\section*{Elmore delay of a driver, uniform line and load}

A driver with output resistance $R_d$ charges a load capacitance $C_L$ through a uniform line of total resistance $R$ and total capacitance $C$. The first moment of the impulse response at the load is
\begin{equation}
T = R_d\,(C+C_L) + R\left(\frac{C}{2}+C_L\right).
\label{eq:result}
\end{equation}
The derivation follows the charge that each piece of resistance has to carry.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The line has length $\ell$, with constant resistance $r=R/\ell$ and constant capacitance to ground $c=C/\ell$ per unit length. It has no inductance and no leakage.
\item The driver is an ideal voltage source in series with a constant resistance $R_d>0$. The load is a constant capacitance $C_L>0$ to ground. There is no other capacitance in the circuit.
\item All capacitances are discharged before $t=0$. The source then steps from zero to its final value.
\end{enumerate}

Position $x$ runs from the driver, $x=0$, to the load, $x=\ell$. Voltages are divided by the height of the source step, so $v(x,t)$ is a pure number. Currents and charges are divided by the same height: $i(x,t)$, positive towards the load, is a current per volt, and a charge per volt has the unit of capacitance.

Ohm's law and charge conservation on the line give
\begin{equation}
\frac{\partial v}{\partial x}=-r\,i,\qquad
\frac{\partial i}{\partial x}=-c\,\frac{\partial v}{\partial t}.
\label{eq:line}
\end{equation}
At the two ends,
\begin{equation}
1-v(0,t)=R_d\,i(0,t),\qquad
i(\ell,t)=C_L\,\frac{d v(\ell,t)}{dt}.
\label{eq:ends}
\end{equation}
Together these form a linear diffusion problem, whose solution is smooth for $t>0$.

Let $w(x,t)=1-v(x,t)$ be the voltage still missing, and let $w_L(t)=w(\ell,t)$ be its value at the load. The circuit is linear and time-invariant, so the impulse response is the time derivative of the step response, $h(t)=dv(\ell,t)/dt=-dw_L/dt$. The quantity sought is
\begin{equation}
T=\int_0^\infty t\,h(t)\,dt .
\label{eq:def}
\end{equation}

\subsection*{Step 1: the missing voltage decays exponentially}

This step ensures that the integrals over all times converge. Define
\begin{equation}
E(t)=\frac12\int_0^\ell c\,w^2\,dx+\frac12\,C_L w_L^2 .
\end{equation}
Equations \eqref{eq:line} and \eqref{eq:ends} give $c\,\partial w/\partial t=\partial i/\partial x$ and $C_L\,dw_L/dt=-i(\ell,t)$. Hence
\begin{equation}
\frac{dE}{dt}=\int_0^\ell w\,\frac{\partial i}{\partial x}\,dx-w_L\,i(\ell,t).
\end{equation}
Integrate by parts and use $\partial w/\partial x=r\,i$. The boundary term at $x=\ell$ cancels the last term, and $w(0,t)=R_d\,i(0,t)$. What remains is
\begin{equation}
\frac{dE}{dt}=-P,\qquad
P=R_d\,i(0,t)^2+\int_0^\ell r\,i^2\,dx .
\label{eq:energy}
\end{equation}

The missing voltage at any point is the sum of the drops between the source and that point:
\begin{equation}
w(x,t)=R_d\,i(0,t)+\int_0^x r\,i(x',t)\,dx' .
\label{eq:drop}
\end{equation}
The Cauchy--Schwarz inequality applied to this sum gives $w(x,t)^2\le (R_d+R)\,P$ for every $x$. Inserting this bound into the definition of $E$ yields
\begin{equation}
E\le \frac{\tau_b}{2}\,P,\qquad \tau_b=(R_d+R)(C+C_L).
\end{equation}
Therefore $dE/dt\le-2E/\tau_b$. Since $w=1$ everywhere at the start, $E(0)=(C+C_L)/2$, and
\begin{equation}
E(t)\le\frac{C+C_L}{2}\,e^{-2t/\tau_b},\qquad
|w_L(t)|\le\sqrt{\frac{C+C_L}{C_L}}\;e^{-t/\tau_b}.
\label{eq:decay}
\end{equation}
The second bound follows from $C_L w_L^2\le 2E$.

\subsection*{Step 2: the first moment is an area}

Integrate the moment by parts up to a finite time $t$:
\begin{equation}
\int_0^t t'\,h(t')\,dt'=-t\,w_L(t)+\int_0^t w_L(t')\,dt' .
\end{equation}
By \eqref{eq:decay}, $t\,w_L(t)$ tends to zero and the last integral converges. So
\begin{equation}
T=\int_0^\infty w_L(t)\,dt .
\label{eq:area}
\end{equation}
The moment is the area between the final value and the step response at the load.

\subsection*{Step 3: the area is resistance times charge}

Set $x=\ell$ in \eqref{eq:drop} and integrate over time. The order of the integrals over $x$ and $t'$ may be exchanged, because \eqref{eq:energy} bounds the time integral of $\int_0^\ell r\,i^2\,dx$ by $E(0)$. With $Q(x,t)=\int_0^t i(x,t')\,dt'$, the charge that has passed $x$,
\begin{equation}
\int_0^t w_L(t')\,dt'=R_d\,Q(0,t)+\int_0^\ell r\,Q(x,t)\,dx .
\label{eq:charge}
\end{equation}

Charge that has passed $x$ sits on the capacitance downstream of $x$. Thus
\begin{equation}
Q(x,t)=c(\ell-x)+C_L-\left[\int_x^\ell c\,w\,dx'+C_L w_L\right].
\end{equation}
By the Cauchy--Schwarz inequality the bracket is at most $\sqrt{2E\,(C+C_L)}$ in magnitude, which by \eqref{eq:decay} is at most $(C+C_L)\,e^{-t/\tau_b}$. This bound does not depend on $x$, so the limit $t\to\infty$ may be taken under the integral in \eqref{eq:charge}:
\begin{equation}
T=R_d\,(c\ell+C_L)+\int_0^\ell r\left[c(\ell-x)+C_L\right]dx .
\end{equation}
The integral equals $rc\ell^2/2+r\ell C_L$. With $r\ell=R$ and $c\ell=C$ this is \eqref{eq:result}.

The factor $1/2$ has a direct reading. All the charge for the line passes through $R_d$, whereas a piece of line at $x$ carries the charge for the part beyond it, and the average of that part over the line is $C/2$.

\subsection*{Check through the transfer function}

A second route uses the Laplace variable $s$. Put $\theta^2=sRC$. The transformed line equation is $d^2V/dx^2=(\theta/\ell)^2V$. Its solution with load voltage $V_L$ and load current $sC_LV_L$ is
\begin{equation}
\frac{V(x)}{V_L}=\cosh\!\left[\theta\left(1-\frac{x}{\ell}\right)\right]+\frac{C_L}{C}\,\theta\,\sinh\!\left[\theta\left(1-\frac{x}{\ell}\right)\right].
\end{equation}
The source voltage is $V(0)+R_dI(0)$ with $I(0)=-V'(0)/r$. The ratio $H$ of load voltage to source voltage therefore obeys
\begin{equation}
\frac1H=\cosh\theta+\frac{C_L}{C}\,\theta\sinh\theta
+\frac{R_d}{R}\,\theta\left(\sinh\theta+\frac{C_L}{C}\,\theta\cosh\theta\right).
\end{equation}
To second order in $\theta$,
\begin{equation}
\frac1H=1+sRC\left[\frac12+\frac{C_L}{C}+\frac{R_d}{R}\left(1+\frac{C_L}{C}\right)\right]+O(s^2).
\end{equation}
The transform of $w_L$ is $(1-H)/s$. Its limit as $s\to0$ is the area \eqref{eq:area}, and it equals $RC$ times the square bracket. Multiplying out reproduces \eqref{eq:result}.

\subsection*{Using the result}

Written with the length, the moment is
\begin{equation}
T=R_dC_L+(R_d\,c+r\,C_L)\,\ell+\frac{rc}{2}\,\ell^2 .
\end{equation}
At fixed $R$, $R_d$ and $C_L$ it is linear in the line capacitance, with slope
\begin{equation}
\frac{\partial T}{\partial C}=R_d+\frac R2 .
\label{eq:slope}
\end{equation}

The moment is a different quantity from the time at which the load reaches half its final voltage. In the limit $R\to0$ the circuit is one resistance and one capacitance, $w_L=e^{-t/T}$, and the half-way time is $T\ln2$.

\subsection*{Numerical illustration: a gate driving a line in an air-gap dielectric}

A logic gate drives a model metal line that stands in for a ruthenium wire in an air-gap dielectric. The line is 20~$\mu$m long, 12~nm wide and 24~nm high, with a rectangular cross-section. Four parameters are assumed: a line resistivity of 200~$\Omega\,$nm, a line capacitance of 0.15~fF/$\mu$m, a driver resistance of 5000~$\Omega$ and a load of 0.5~fF. The results belong to this model and are not properties of ruthenium.

The resistance is resistivity times length divided by cross-section, which gives $R=$ 1.39 × 10⁴~$\Omega$. The capacitance is $C=$ 3~fF. The two terms of \eqref{eq:result} are
\begin{equation}
R_d(C+C_L)=17.5\ \mathrm{ps},\qquad
R\left(\frac C2+C_L\right)=27.8\ \mathrm{ps},
\end{equation}
and the line term is the larger. Their sum is
\begin{equation}
T=45.3\ \mathrm{ps}.
\end{equation}

At what line length does the line term overtake the driver term? The plot shows both terms and their sum $T$ against $\ell$, with the cross-section fixed at 12~nm by 24~nm, the resistivity at 200~$\Omega\,$nm, $c$ at 0.15~fF/$\mu$m, $R_d$ at 5000~$\Omega$ and $C_L$ at 0.5~fF. The driver term rises linearly and the line term curves upwards, so that they cross at 11.8~$\mu$m, beyond which the line term is the larger.

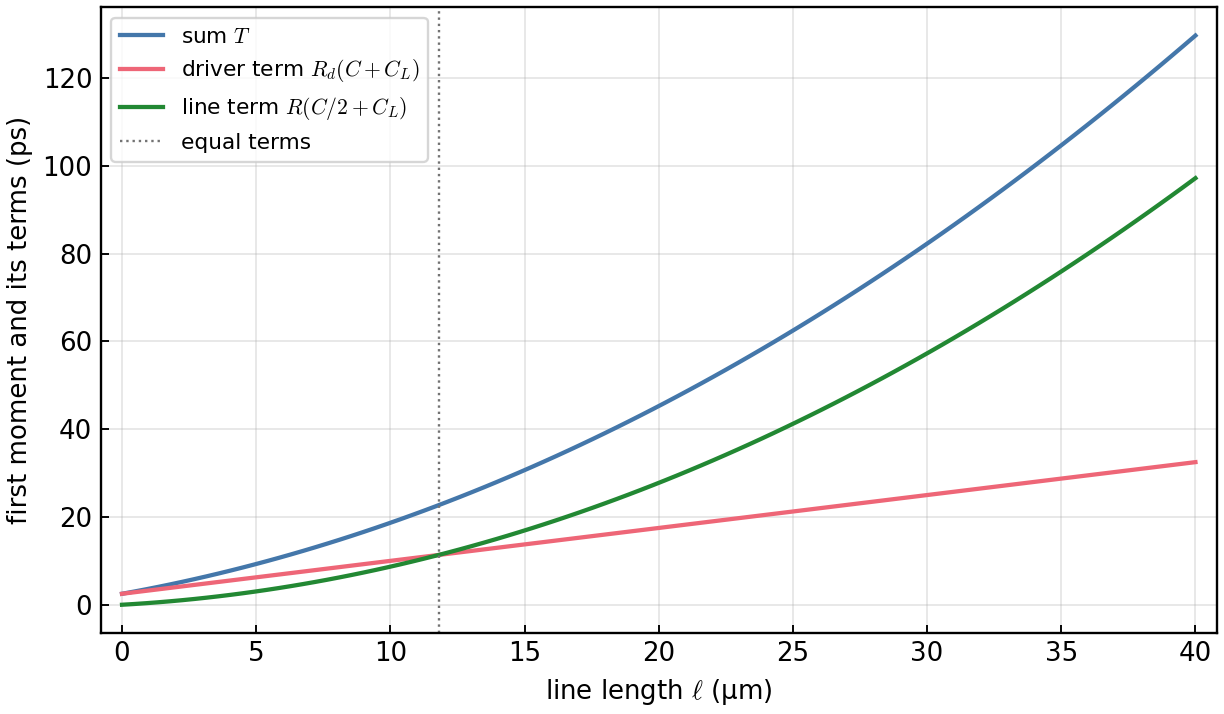

Now let a larger air fraction lower the line capacitance by 10\,\%, with $R$, $R_d$ and $C_L$ unchanged. By \eqref{eq:slope}, $T$ falls by 3.58~ps, or 7.91\,\%. The relative fall in $T$ is smaller than that in $C$ because the part $(R_d+R)\,C_L$ does not depend on the line capacitance.